# Modified Ohm's law with a reference electrode: Ag/AgCl in aqueous HCl

Two Ag/AgCl reference electrodes in an aqueous HCl process bath read a voltage that contains an ohmic part and a concentration part. The modified Ohm's law, or MacInnes equation, separates the two. It is derived here twice: first from the drag forces on the ions, then from an energy balance with Onsager's reciprocal relations.

## Conventions and result

The solution contains one salt, fully dissociated into $\nu_+$ cations of charge number $z_+$ and $\nu_-$ anions of charge number $z_-$, and a solvent, labelled 0. The salt concentration is $c$, so $c_+=\nu_+c$ and $c_-=\nu_-c$. Neutrality gives

$$z_+\nu_++z_-\nu_-=0 .$$

Temperature $T$ and pressure are uniform. The chemical potential of the neutral salt is $\mu_e=\nu_+\mu_++\nu_-\mu_-$, where $\mu_+$ and $\mu_-$ are the electrochemical potentials of the ions. All of them are molar quantities. The Gibbs–Duhem relation reads

$$c\,\nabla\mu_e+c_0\nabla\mu_0=0 .$$

The reference reaction is written with the electrons on the right:

$$s_+\mathrm M_++s_-\mathrm M_-+s_0\mathrm M_0+\text{(solids, gases)}\rightleftharpoons n\,\mathrm e^- .$$

A species that stands on the product side has a negative coefficient. Charge balance requires

$$s_+z_++s_-z_-=-n .$$

The solids and gases of the electrode have uniform chemical potentials. $\Phi$ is the potential of the metal terminal of such an electrode, placed at the point considered and in equilibrium with the solution there. All terminals are of the same metal.

The current density $\mathbf i$ is positive in the direction in which positive charge moves. Two transport properties are defined in a solution of uniform composition:

- the conductivity $\kappa$, by $\mathbf i=-\kappa\nabla\Phi$;
- the cation transference number $t_+^0$, as the fraction of the current carried by cations when velocities are measured relative to the solvent. The anions carry $t_-^0=1-t_+^0$.

The result to be derived is

$$\boxed{\;\mathbf i=-\kappa\nabla\Phi-\frac{\kappa}{F}\,B\,\nabla\mu_e,\qquad B=\frac{s_+}{n\nu_+}+\frac{t_+^0}{z_+\nu_+}-\frac{s_0c}{nc_0}\;}$$

For Ag/AgCl the reaction is

$$\mathrm{Ag}+\mathrm{Cl^-}\rightleftharpoons\mathrm{AgCl}+\mathrm e^- ,$$

so $s_-=1$, $s_+=0$, $s_0=0$ and $n=1$. In HCl, $\nu_+=\nu_-=z_+=1$, and therefore $B=t_+^0$. With the mean molar activity coefficient $f$, $\mu_e=\text{const}+2RT\ln(cf)$, and

$$\mathbf i=-\kappa\nabla\Phi-\frac{2RT\kappa}{F}\,t_+^0\left(1+\frac{d\ln f}{d\ln c}\right)\nabla\ln c .$$

## Route A: drag forces on the ions

### Step 1. Translate the electrode reading into ionic potentials

The electrons in the terminal have the molar electrochemical potential $\text{const}-F\Phi$. Equilibrium of the reference reaction, compared between neighbouring points, gives

$$s_+\nabla\mu_++s_-\nabla\mu_-+s_0\nabla\mu_0=-nF\nabla\Phi .$$

The Gibbs–Duhem relation replaces $\nabla\mu_0$ by $-(c/c_0)\nabla\mu_e$. The definition of $\mu_e$ replaces $\nabla\mu_-$ by $(\nabla\mu_e-\nu_+\nabla\mu_+)/\nu_-$. The coefficient of $\nabla\mu_+$ is then

$$s_+-\frac{s_-\nu_+}{\nu_-}=s_++\frac{s_-z_-}{z_+}=-\frac n{z_+},$$

where neutrality and charge balance were used. Solving for $\nabla\mu_+$ gives

$$\frac{\nabla\mu_+}{z_+}=F\nabla\Phi+\left(\frac{s_-}{n\nu_-}-\frac{s_0c}{nc_0}\right)\nabla\mu_e .$$

Eliminating $\nabla\mu_+$ instead gives, with the signs exchanged throughout,

$$\frac{\nabla\mu_-}{z_-}=F\nabla\Phi+\left(\frac{s_+}{n\nu_+}-\frac{s_0c}{nc_0}\right)\nabla\mu_e .$$

In a uniform solution both reduce to $\nabla\mu_j=z_jF\nabla\Phi$.

### Step 2. Balance driving force and drag

Let $\mathbf w_+$ and $\mathbf w_-$ be the ion velocities relative to the solvent. Each pair of species exerts a drag proportional to its velocity difference. The coefficients per volume are $K$ for cation–anion, $K_+$ for cation–solvent and $K_-$ for anion–solvent drag. The drag forces within a pair are equal and opposite, and inertia is left out. Then

$$c_+\nabla\mu_+=-(K+K_+)\mathbf w_++K\mathbf w_-,$$

$$c_-\nabla\mu_-=K\mathbf w_+-(K+K_-)\mathbf w_- .$$

With the determinant

$$D=(K+K_+)(K+K_-)-K^2=K_+K_-+K(K_++K_-),$$

the solution is

$$\mathbf w_+=-\frac{(K+K_-)c_+\nabla\mu_++Kc_-\nabla\mu_-}{D},$$

$$\mathbf w_-=-\frac{Kc_+\nabla\mu_++(K+K_+)c_-\nabla\mu_-}{D}.$$

### Step 3. Form the current

Because $z_-c_-=-z_+c_+$, the solvent velocity drops out of the current:

$$\mathbf i=Fz_+c_+(\mathbf w_+-\mathbf w_-)=-\frac{Fz_+c_+}{D}\left(K_-c_+\nabla\mu_+-K_+c_-\nabla\mu_-\right).$$

### Step 4. Identify the measured properties

In a uniform solution, $\nabla\mu_j=z_jF\nabla\Phi$. The velocities become

$$\mathbf w_+=-\frac{K_-z_+c_+F}{D}\nabla\Phi,\qquad \mathbf w_-=\frac{K_+z_+c_+F}{D}\nabla\Phi .$$

The definitions of $\kappa$ and the transference numbers then give

$$\kappa=\frac{F^2z_+^2c_+^2(K_++K_-)}{D},\qquad t_+^0=\frac{K_-}{K_++K_-},\qquad t_-^0=\frac{K_+}{K_++K_-}.$$

Putting these into the current of Step 3, and using $-c_-/(z_+c_+)=1/z_-$, removes every drag coefficient:

$$\mathbf i=-\frac{\kappa}{F}\left(\frac{t_+^0}{z_+}\nabla\mu_++\frac{t_-^0}{z_-}\nabla\mu_-\right).$$

### Step 5. Insert the electrode reading

With the two relations of Step 1 and $t_+^0+t_-^0=1$, the bracket becomes

$$F\nabla\Phi+\left[\frac{t_+^0s_-}{n\nu_-}+\frac{(1-t_+^0)s_+}{n\nu_+}-\frac{s_0c}{nc_0}\right]\nabla\mu_e .$$

Charge balance divided by $z_-\nu_-=-z_+\nu_+$ gives

$$\frac{s_-}{\nu_-}-\frac{s_+}{\nu_+}=\frac n{z_+\nu_+} .$$

The square bracket therefore equals $B$, and the boxed result follows.

## Route B: energy balance and reciprocity

This route uses no drag coefficients and no potentials of single ions. It counts neutral salt and solvent.

### Step 1. Set up a thin cell

Two well-mixed compartments are joined by a slice of solution of thickness $dx$ and unit area. The left compartment has salt potential $\mu_e$, and the right one has $\mu_e+d\mu_e$. Each holds a reference electrode of the same kind. The terminal potentials are $\Phi$ and $\Phi+d\Phi$.

An external source drives a current density $i$ from left to right through the solution. The electrodes are large enough to stay in equilibrium with their compartments. The slice is in a steady state, and the fluxes $N_+$ and $N_-$ through it are taken relative to the solvent.

### Step 2. Count what is transferred

The left electrode runs the reference reaction forward at the rate $i/(nF)$. The right electrode runs it backward at the same rate. The left compartment loses cations by transport at the rate $N_+$ and by reaction at the rate $s_+i/(nF)$. Since it stays neutral, its loss of salt is the cation loss divided by $\nu_+$:

$$J_s=\frac{N_+}{\nu_+}+\frac{s_+i}{nF\nu_+}.$$

The right compartment gains the same amount. Solvent passes from left to right at the rate $s_0i/(nF)$ through the two reactions. The electrode solids and gases are converted in equal and opposite amounts at uniform chemical potential, so they leave the total Gibbs energy unchanged.

### Step 3. Find the dissipated power

The source delivers the power $i[\Phi-(\Phi+d\Phi)]=-i\,d\Phi$. The Gibbs energy of the contents rises at the rate $J_s\,d\mu_e+(s_0i/nF)\,d\mu_0$, where $d\mu_0=-(c/c_0)\,d\mu_e$. At constant temperature and pressure, the dissipated power is the difference:

$$-i\,d\Phi-J\,d\mu_e,\qquad J=\frac{N_+}{\nu_+}+\frac{s_+i}{nF\nu_+}-\frac{s_0c\,i}{nFc_0}.$$

Thus $i$ is conjugate to the force $-d\Phi/dx$, and $J$ is conjugate to $-d\mu_e/dx$.

### Step 4. Write the linear laws

For small forces,

$$i=-L_{11}\frac{d\Phi}{dx}-L_{12}\frac{d\mu_e}{dx},$$

$$J=-L_{21}\frac{d\Phi}{dx}-L_{22}\frac{d\mu_e}{dx}.$$

The current $i$ and the flux $J$ are rates of change of transferred charge and transferred matter, combined with coefficients fixed by the local composition. These variables keep their sign under time reversal. Without a magnetic field or rotation, Onsager's theorem gives $L_{12}=L_{21}$.

### Step 5. Take the coefficients from a uniform solution

Set $d\mu_e/dx=0$. The definition of conductivity gives $L_{11}=\kappa$. The definition of the transference number gives $N_+=t_+^0i/(z_+F)$. The flux $J$ of Step 3 is then

$$J=\frac iF\left(\frac{t_+^0}{z_+\nu_+}+\frac{s_+}{n\nu_+}-\frac{s_0c}{nc_0}\right)=\frac{B\,i}{F}=-\frac{\kappa B}{F}\frac{d\Phi}{dx}.$$

Hence $L_{21}=\kappa B/F$, and reciprocity gives $L_{12}=\kappa B/F$. The first linear law becomes

$$i=-\kappa\frac{d\Phi}{dx}-\frac{\kappa}{F}B\frac{d\mu_e}{dx}.$$

In an isotropic solution the same holds for each direction, which is the boxed result.

For Ag/AgCl in HCl, $B$ can be read from the count. When one mole of charge passes in a uniform solution, the left electrode consumes one mole of $\mathrm{Cl^-}$. The slice brings in $1-t_+^0$ moles of $\mathrm{Cl^-}$ and carries away $t_+^0$ moles of $\mathrm{H^+}$. The left compartment has lost $t_+^0$ moles of HCl, so $B=t_+^0$.

## What each route assumes

Both routes take one fully dissociated salt in one solvent, local neutrality, uniform temperature and pressure, and a reference reaction in equilibrium with the solution. For Ag/AgCl this means that dissolved silver is not counted as a further species.

| | Route A | Route B |
|---|---|---|
| Transport law | Drag linear in velocity differences | Fluxes linear in conjugate forces |
| Source of symmetry | Equal and opposite drag within each pair | Onsager reciprocity from time reversal |
| Quantities used | Electrochemical potentials of single ions | Neutral salt, solvent, charge and terminal voltage |
| Further premise | Inertia left out | Steady thin slice, no magnetic field or rotation |

## How the choice of reference changes the equation

The current through a solution does not depend on which reference electrode probes it. The second term must therefore change with $\Phi$. Take a hydrogen electrode at uniform hydrogen fugacity in the same HCl solution:

$$\tfrac12\mathrm H_2\rightleftharpoons\mathrm{H^+}+\mathrm e^- .$$

Here $s_+=-1$, $s_-=s_0=0$ and $n=1$, so $B=t_+^0-1$. Equating the currents written with the two references gives

$$\nabla\left(\Phi_{\mathrm{AgCl}}-\Phi_{\mathrm H}\right)=-\frac1F\nabla\mu_e .$$

The transference number has cancelled, as it must for two electrodes that sit at the same point. At zero current, the Ag/AgCl potential falls toward higher $\mu_e$ when $t_+^0>0$, and the hydrogen potential rises when $t_+^0<1$.

## Worked example: an HCl boundary layer

Consider a model HCl layer of thickness $\delta=$ 0.1 mm at 298 K. At the instant considered, the concentration rises linearly from $c_1=$ 100 mol m$^{-3}$ at $x=0$ to $c_2=$ 200 mol m$^{-3}$ at $x=\delta$. A uniform current density $i=$ 100 A m$^{-2}$ flows toward larger $x$.

The model uses three assumed constants:

- $t_+^0=$ 0.8;
- the thermodynamic factor $\chi=1+d\ln f/d\ln c=$ 0.95;
- the molar conductivity $\Lambda=\kappa/c=$ 0.04 S m$^2$ mol$^{-1}$.

Solving the Ag/AgCl equation for the potential gradient gives

$$\frac{d\Phi}{dx}=-\frac{i}{\Lambda c}-\frac{2RT\chi t_+^0}{F}\frac{d\ln c}{dx}.$$

Integration over the linear profile gives

$$\Phi(\delta)-\Phi(0)=-i\,r_A-\frac{2RT\chi t_+^0}{F}\ln\frac{c_2}{c_1},\qquad r_A=\frac{\delta\ln(c_2/c_1)}{\Lambda(c_2-c_1)} .$$

| Part of the reading $\Phi(\delta)-\Phi(0)$ | Value in mV |
|---|---|
| Ohmic part | −1.73 |
| Concentration part | −27.1 |
| Sum | −28.8 |

In this model the concentration part is larger in magnitude than the ohmic part. Ohm's law without the second term would turn the reading into an apparent current density

$$i_{\mathrm{app}}=-\frac{\Phi(\delta)-\Phi(0)}{r_A},$$

which is 1660 A m$^{-2}$, or 16.6 times the current density that flows.

The two parts cancel when the current density is

$$i^*=-\frac{2RT\chi t_+^0\Lambda(c_2-c_1)}{F\delta}.$$

For the same layer this is −1560 A m$^{-2}$. The minus sign means that the current flows toward the dilute side. A zero reading between the two references thus does not imply zero current.

Two hydrogen electrodes across the layer at zero current would read

$$\Phi_{\mathrm H}(\delta)-\Phi_{\mathrm H}(0)=\frac{2RT\chi(1-t_+^0)}{F}\ln\frac{c_2}{c_1},$$

which is 6.76 mV in the model. The sign is opposite to that of the Ag/AgCl concentration part.

The current density $i$ is varied in the plot, while the layer keeps $\delta=$ 0.1 mm, $c_1=$ 100 mol m$^{-3}$, $c_2=$ 200 mol m$^{-3}$, $T=$ 298 K and the three assumed constants; the lines give the readings of two Ag/AgCl and of two hydrogen electrodes, with the ohmic part alone for comparison. All three lines have the same slope $-r_A$, but the concentration part shifts the Ag/AgCl reading down and the hydrogen reading up. The Ag/AgCl reading therefore passes through zero at $i^*$ and not at zero current.

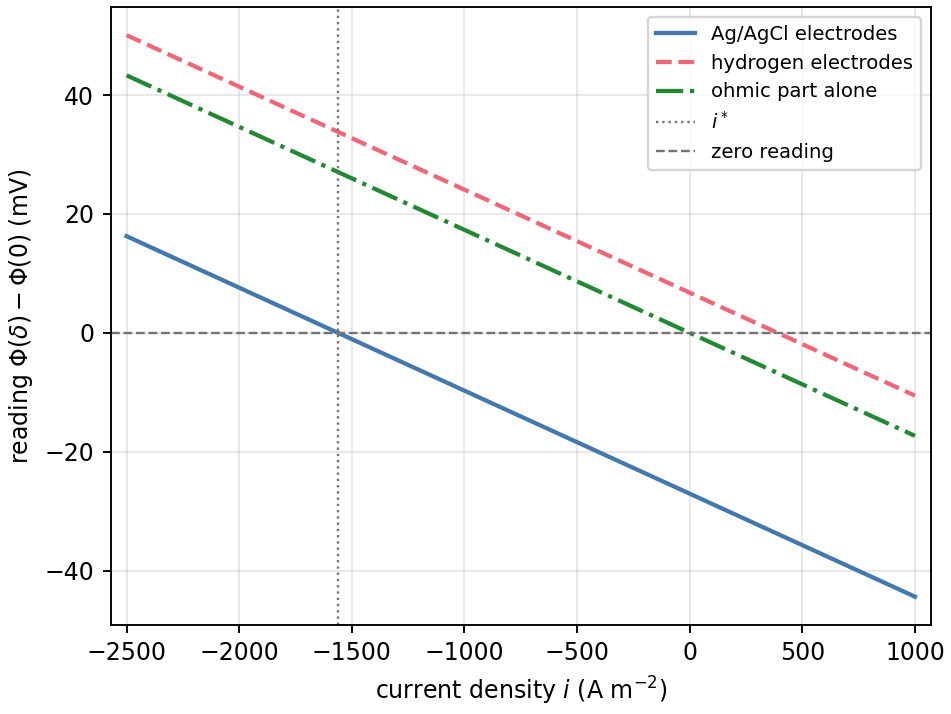

## Exercise

**Problem.** The bath contains a fully dissociated chloride $\mathrm{MCl_2}$ with a doubly charged cation instead of HCl. Find the modified Ohm's law for Ag/AgCl references.

**Solution.** The electrode reaction is unchanged, so $s_+=s_0=0$ and $n=1$. The salt has $z_+=2$, $\nu_+=1$ and $\nu_-=2$, which gives $B=t_+^0/2$. Three ions per formula unit give $\mu_e=\text{const}+3RT\ln(cf)$. Therefore

$$\mathbf i=-\kappa\nabla\Phi-\frac{3RT\kappa}{2F}\,t_+^0\left(1+\frac{d\ln f}{d\ln c}\right)\nabla\ln c .$$